# Where does the impedance-field formula for dopant-induced variance come from, and what does it give for interface traps in a Si nanowire?

**Question.** For random dopants in a MOSFET I have met the formulas

$$\delta I=\int G(\mathbf r)\,\delta N(\mathbf r)\,d^3r,\qquad \sigma_I^2=\int G^2\,(N_A+N_D)\,d^3r,\qquad \sigma_{V_T}=\frac{\sigma_I}{g_m}.$$

I am told that $G$ takes one adjoint solve, and that a planar device gives the weight $(1-x/W_d)^2$. How do these pieces follow? My device is a gate-all-around silicon nanowire whose randomness is charge trapped at the silicon/oxide interface. What is $\sigma_{V_T}$ there?

---

**Answer.** The six problems below build the formula and then apply it to the wire.

**Conventions.** The device is n-channel, $q>0$ is the elementary charge, and $I>0$ is the magnitude of the drain current. $\delta N$ is the fluctuation of the net number density of *positive* elementary charges, so an extra ionised donor counts $+1$ and an extra ionised acceptor or trapped electron counts $-1$. The threshold voltage $V_T$ is the gate voltage at which $I$ reaches a fixed reference value. $V_t=k_BT/q$ is the thermal voltage. All responses are first order in the fluctuating charge.

## Problem 1: one solve for all positions

The discretised device equations are $F(u,n)=0$. The vector $u$ holds the potentials and carrier densities, and $n_j$ is the net number of positive charges in box $j$. The current is $I(u)$. Find $G_j=\partial I/\partial n_j$ for all $j$ from one linear solve.

**Solution.** Let $J=\partial F/\partial u$ be invertible, and let $B=\partial F/\partial n$ and $c=\partial I/\partial u$ (a column). Linearising gives

$$J\,\delta u=-B\,\delta n,\qquad \delta I=c^{T}\delta u=-c^{T}J^{-1}B\,\delta n .$$

Solve the adjoint system $J^{T}\lambda=c$ once. Then $c^TJ^{-1}=\lambda^T$, and

$$\delta I=\sum_j G_j\,\delta n_j,\qquad G=-B^{T}\lambda .$$

The vector $\lambda$ does not depend on where the charge sits, so the same solve serves every box. With $\delta n_j=\delta N\,\Delta V_j$ and shrinking boxes, the sum becomes $\int G\,\delta N\,d^3r$.

*A two-variable example.* Take $F_1=u_1^2-n_1$, $F_2=u_1u_2-n_2$ and $I=u_1u_2^2$, all dimensionless. Here $B=-1$, so $G=\lambda$, and the adjoint system gives $G_1=-u_2^2/(2u_1)$ and $G_2=2u_2$. Direct elimination gives $I=n_2^2/\sqrt{n_1}$, whose derivatives are the same two expressions.

## Problem 2: from response to variance

Positive and negative charges are placed independently, with mean densities $N_+$ and $N_-$ and Poisson statistics. Find $\sigma_I$ and $\sigma_{V_T}$.

**Solution.** Box $j$ holds a positive count of mean $N_+\Delta V_j$ and a negative count of mean $N_-\Delta V_j$. A Poisson count has a variance equal to its mean. The two counts enter $\delta n_j$ with opposite signs, but variances of independent variables add:

$$\operatorname{Var}(\delta n_j)=(N_++N_-)\,\Delta V_j .$$

Different boxes are independent, so

$$\sigma_I^2=\sum_j G_j^2\,(N_++N_-)\,\Delta V_j\;\to\;\int G^2\,(N_++N_-)\,d^3r .$$

For fully ionised dopants $N_+=N_D$ and $N_-=N_A$, which is the formula in the question. For charges on a surface, areal densities and a surface integral take the place of the volume ones.

To return to the reference current, the gate voltage must change by $\delta V_T$ with $g_m\,\delta V_T+\delta I=0$, where $g_m=\partial I/\partial V_G>0$. Hence $\delta V_T=-\delta I/g_m$ and $\sigma_{V_T}=\sigma_I/g_m$.

## Problem 3: which average does the current see?

A channel of length $L$ along $z$ has a baseline conductivity $\sigma_0$ that does not depend on $z$. A small drain voltage $V_D$ lies across it, and the current is taken to first order in $V_D$. The conductivity changes by a small $\delta\sigma(\mathbf r)$. Find $\delta I$.

**Solution.** Let $\Phi$ be the electron quasi-Fermi potential, fixed at the two end contacts. It obeys $\nabla\cdot(\sigma\nabla\Phi)=0$, with no current through the side walls. Integration by parts gives the dissipated power

$$I\,V_D=\int\sigma\,|\nabla\Phi|^2\,d^3r .$$

Changing $\sigma$ also changes $\Phi$ by some $\delta\Phi$ that vanishes at the contacts. Its first-order contribution is $2\int\sigma_0\nabla\Phi_0\cdot\nabla\delta\Phi\,d^3r$. A second integration by parts shows that this is zero. What remains is the explicit change of $\sigma$, with $|\nabla\Phi_0|=V_D/L$:

$$\delta I=\frac{V_D}{L^2}\int\delta\sigma\,d^3r,\qquad \frac{\delta I}{I_0}=\frac{\int\delta\sigma\,d^3r}{\int\sigma_0\,d^3r}.$$

To first order the current therefore sees the plain spatial average of $\delta\sigma$, with the same weight at every $z$.

## Problem 4: the planar limit and its weight

A planar device has gate area $A$, oxide capacitance per area $C_{ox}$, uniform acceptor density $N_A$ and depletion depth $W_d$. Depth $x$ is measured from the silicon surface. Use these premises:

- The depletion approximation holds, and mobile charge is dropped from Poisson's equation.
- The channel is a sheet at $x=0$ whose conductance depends on the surface potential $\varphi_s$.
- No perturbing flux leaves through the lateral edges.

Find $\sigma_{V_T}$.

**Solution.** By Problem 3, $\delta I=K\,\langle\delta\varphi_s\rangle$, where $K=dI/d\varphi_s$ and the brackets average over the area. Averaging Poisson's equation over the area removes the lateral derivatives and leaves a one-dimensional problem.

*Boundary at the depletion edge.* The baseline potential and its slope both vanish at $W_d$. To first order, the condition of zero potential at the shifted edge is then $\delta\varphi(W_d)=0$.

*Adjoint solve.* Put a unit areal charge at the surface and call the resulting potential $g(x)$. Below the surface there is no further charge, so $g$ is linear and vanishes at $W_d$. With $C_d=\varepsilon_s/W_d$, charge balance at the surface reads $(C_{ox}+C_d)\,g(0)=1$, and

$$g(x)=\frac{1-x/W_d}{C_{ox}+C_d}.$$

By reciprocity, $g(x)$ is also the surface potential caused by a unit areal charge at depth $x$. One elementary charge in the area $A$ therefore gives $\langle\delta\varphi_s\rangle=q\,g(x)/A$.

*Transconductance.* A gate step $\delta V_G$ acts like a surface charge $C_{ox}\,\delta V_G$, so $g_m=K\,C_{ox}/(C_{ox}+C_d)$. Therefore

$$G(x)=g_m\,\frac{q}{C_{ox}A}\left(1-\frac{x}{W_d}\right),$$

$$\sigma_{V_T}^2=\frac{q^2}{C_{ox}^2A}\int_0^{W_d}\left(1-\frac{x}{W_d}\right)^2N_A\,dx=\frac{q^2N_AW_d}{3\,C_{ox}^2A}.$$

*Check without linearised boundaries.* Add $s$ acceptors per area at depth $x$ and hold $\varphi_s$ fixed. The depletion depth $W$ then satisfies $N_AW^2/2+s\,x=N_AW_d^2/2$. The depletion charge per area, in units of $-q$, is $N_AW+s$. Its derivative at $s=0$ is $1-x/W_d$, the same weight.

## Problem 5: the impedance field of a nanowire

A silicon cylinder of radius $R$ is surrounded by an oxide of thickness $t$ and a gate at $R_g=R+t$. Use these premises:

- The wire is in subthreshold at small $V_D$, with Boltzmann statistics and constant mobility.
- Mobile charge is dropped from Poisson's equation.
- The mean fixed charge inside the silicon is zero. A uniform mean charge at the interface is allowed.
- No perturbing flux leaves through the ends of the channel.
- The fixed charges do not change during the gate sweep.

Find $G(r)$.

**Solution.** The baseline has no net charge inside the silicon, so its potential $\varphi_0$ is flat across the wire. A uniform interface charge shifts $\varphi_0$ as a whole. The electron density is then uniform, and $\delta\sigma/\sigma_0=\delta\varphi/V_t$. Problem 3 gives

$$\frac{\delta I}{I_0}=\frac{1}{V_t}\,\frac{1}{\pi R^2L}\int_{\rm Si}\delta\varphi\,d^3r .$$

Since $\varphi_0$ follows $V_G$ one for one, $g_m=I_0/V_t$.

*Adjoint problem.* The current weights $\delta\varphi$ uniformly over the silicon, so the adjoint source is uniform there:

$$\nabla\cdot(\varepsilon\nabla\psi)=-\frac{1}{\pi R^2L}\ \text{in Si},\qquad \nabla\cdot(\varepsilon\nabla\psi)=0\ \text{in the oxide},\qquad \psi(R_g)=0 .$$

At $r=R$ both $\psi$ and $\varepsilon\,\partial_r\psi$ are continuous. Green's identity, together with $\nabla\cdot(\varepsilon\nabla\delta\varphi)=-q\,\delta N$, turns the average of $\delta\varphi$ into $q\int\psi\,\delta N\,d^3r$. Hence $G=g_m\,q\,\psi$.

*Solution for $\psi$.* One radial integration in the silicon gives $\varepsilon_s\,r\,\psi'=-r^2/(2\pi R^2L)$. At the interface this equals $-1/(2\pi L)$, and $\varepsilon_{ox}\,r\,\psi'$ keeps that value through the oxide. Integrating inward from the gate gives, for $r\le R$,

$$\psi(r)=\frac1L\left[\frac{\ln(R_g/R)}{2\pi\varepsilon_{ox}}+\frac{1-r^2/R^2}{4\pi\varepsilon_s}\right].$$

One positive charge at radius $r$ shifts the threshold by $-q\,\psi(r)$. At the interface the second term vanishes, so

$$|\delta V_T|=\frac{q}{C_g},\qquad C_g=\frac{2\pi\varepsilon_{ox}L}{\ln(1+t/R)} .$$

$C_g$ is the capacitance of the whole gate oxide, and the silicon permittivity has dropped out.

*What first order means here.* The expansion assumes $|\delta\varphi|\ll V_t$. The potential of a point charge diverges at its own position, so this condition fails close to it. $G$ is the coefficient of the term linear in the charge, and the results below are first-order values in this sense.

## Problem 6: interface trapped charge in the Si nanowire

The wire has $R=$ 5 nm, $t=$ 2 nm, $L=$ 50 nm and $T=$ 300 K. The model oxide has an assumed relative permittivity of 4. Trap sites are Poisson-distributed over the interface with an assumed density $N_t=$ 4 × 10¹¹ cm⁻². Each site independently holds one electron with an assumed probability $f=$ 0.5 and is neutral otherwise.

(a) Find the variance of the number of charged traps.
(b) Find $\sigma_{V_T}$ and $\sigma_I/I_0$.
(c) Compare with equally many charges spread through the silicon.
(d) How does $\sigma_{V_T}$ change when the wire is thinned at fixed $t$, $L$, $N_t$ and $f$?

**Solution (a).** Let $S$ be the number of sites, with mean and variance $\mu=2\pi RL\,N_t$. For given $S$, the number $M$ of charged traps has mean $fS$ and variance $f(1-f)S$. The law of total variance gives

$$\operatorname{Var}M=f(1-f)\mu+f^2\mu=f\mu .$$

This equals the mean, so Problem 2 applies with the areal density $N_{it}=fN_t$ of charged traps. The mean number per device is 3.14.

**Solution (b).** $G$ has the same value over the whole interface, so the surface integral is a product:

$$\sigma_{V_T}^2=\left(\frac{q}{C_g}\right)^2 2\pi RL\,N_{it},\qquad
\boxed{\;\sigma_{V_T}=\frac{q}{\varepsilon_{ox}}\,\ln\!\left(1+\frac tR\right)\sqrt{\frac{N_{it}R}{2\pi L}}\;}$$

One trapped electron raises $V_T$ by $q/C_g=$ 4.85 mV, and the standard deviation is

$\sigma_{V_T}=$ **8.59 mV**.

With $g_m=I_0/V_t$, the relative spread of the subthreshold current is $\sigma_I/I_0=\sigma_{V_T}/V_t=$ 0.332.

*Planar check.* At fixed interface area $A=2\pi RL$, let $R\to\infty$. Then $R\ln(1+t/R)\to t$ and $\sigma_{V_T}\to (q\,t/\varepsilon_{ox})\sqrt{N_{it}/A}$. This is the planar result of Problem 4 for charges at $x=0$, where the weight is one and $C_{ox}=\varepsilon_{ox}/t$.

The planar formula overestimates the threshold spread of the wire, and the two curves approach each other as the radius grows. They show $\sigma_{V_T}$ against $R$ from the boxed result and from the planar formula with $A=2\pi RL$, at fixed $t=$ 2 nm, $L=$ 50 nm and $N_{it}=$ 2 × 10¹¹ cm⁻². At the radius of this problem the planar formula gives 10.2 mV instead of 8.59 mV.

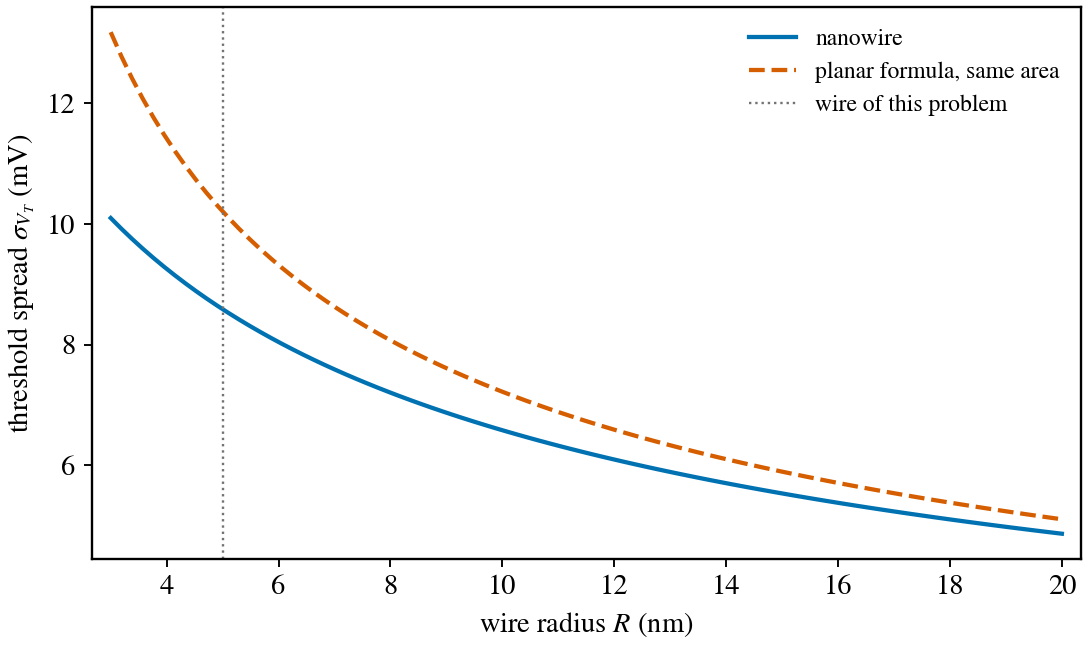

**Solution (c).** Spread the same mean number of charges uniformly through the silicon, half donors and half acceptors on average, so that the baseline stays flat. Relative to its interface value, the field of Problem 5 is

$$\frac{\psi(r)}{\psi(R)}=1+a\left(1-\frac{r^2}{R^2}\right),\qquad a=\frac{\varepsilon_{ox}}{2\varepsilon_s\ln(1+t/R)} .$$

For uniformly placed charges $r^2/R^2$ is uniform between 0 and 1. The mean square of this ratio is therefore $1+a+a^2/3$. With the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute, 300 K), $a=$ 0.508, and the standard deviation is 10.8 mV. In this model, charges in the body weigh more than the same number at the interface, because $\psi$ rises towards the axis.

**Solution (d).** Write $y=t/R$. At fixed $t$, $L$ and $N_{it}$,

$$\sigma_{V_T}\propto\frac{\ln(1+y)}{\sqrt y},$$

and its derivative has the sign of $h(y)=2y/(1+y)-\ln(1+y)$. Here $h(0)=0$ and $h'(y)=(1-y)/(1+y)^2$, so $h$ rises up to $y=1$ and falls afterwards, eventually to negative values. It has one positive zero, at $y^*=$ 3.92. Thinning the wire therefore raises $\sigma_{V_T}$ as long as $R>t/y^*$, which is 0.510 nm here. The wire in this problem is thicker than that, so a slightly thinner one has a larger threshold spread. The smaller interface collects fewer traps, but the lower gate capacitance gives each of them a larger shift, and the second effect wins.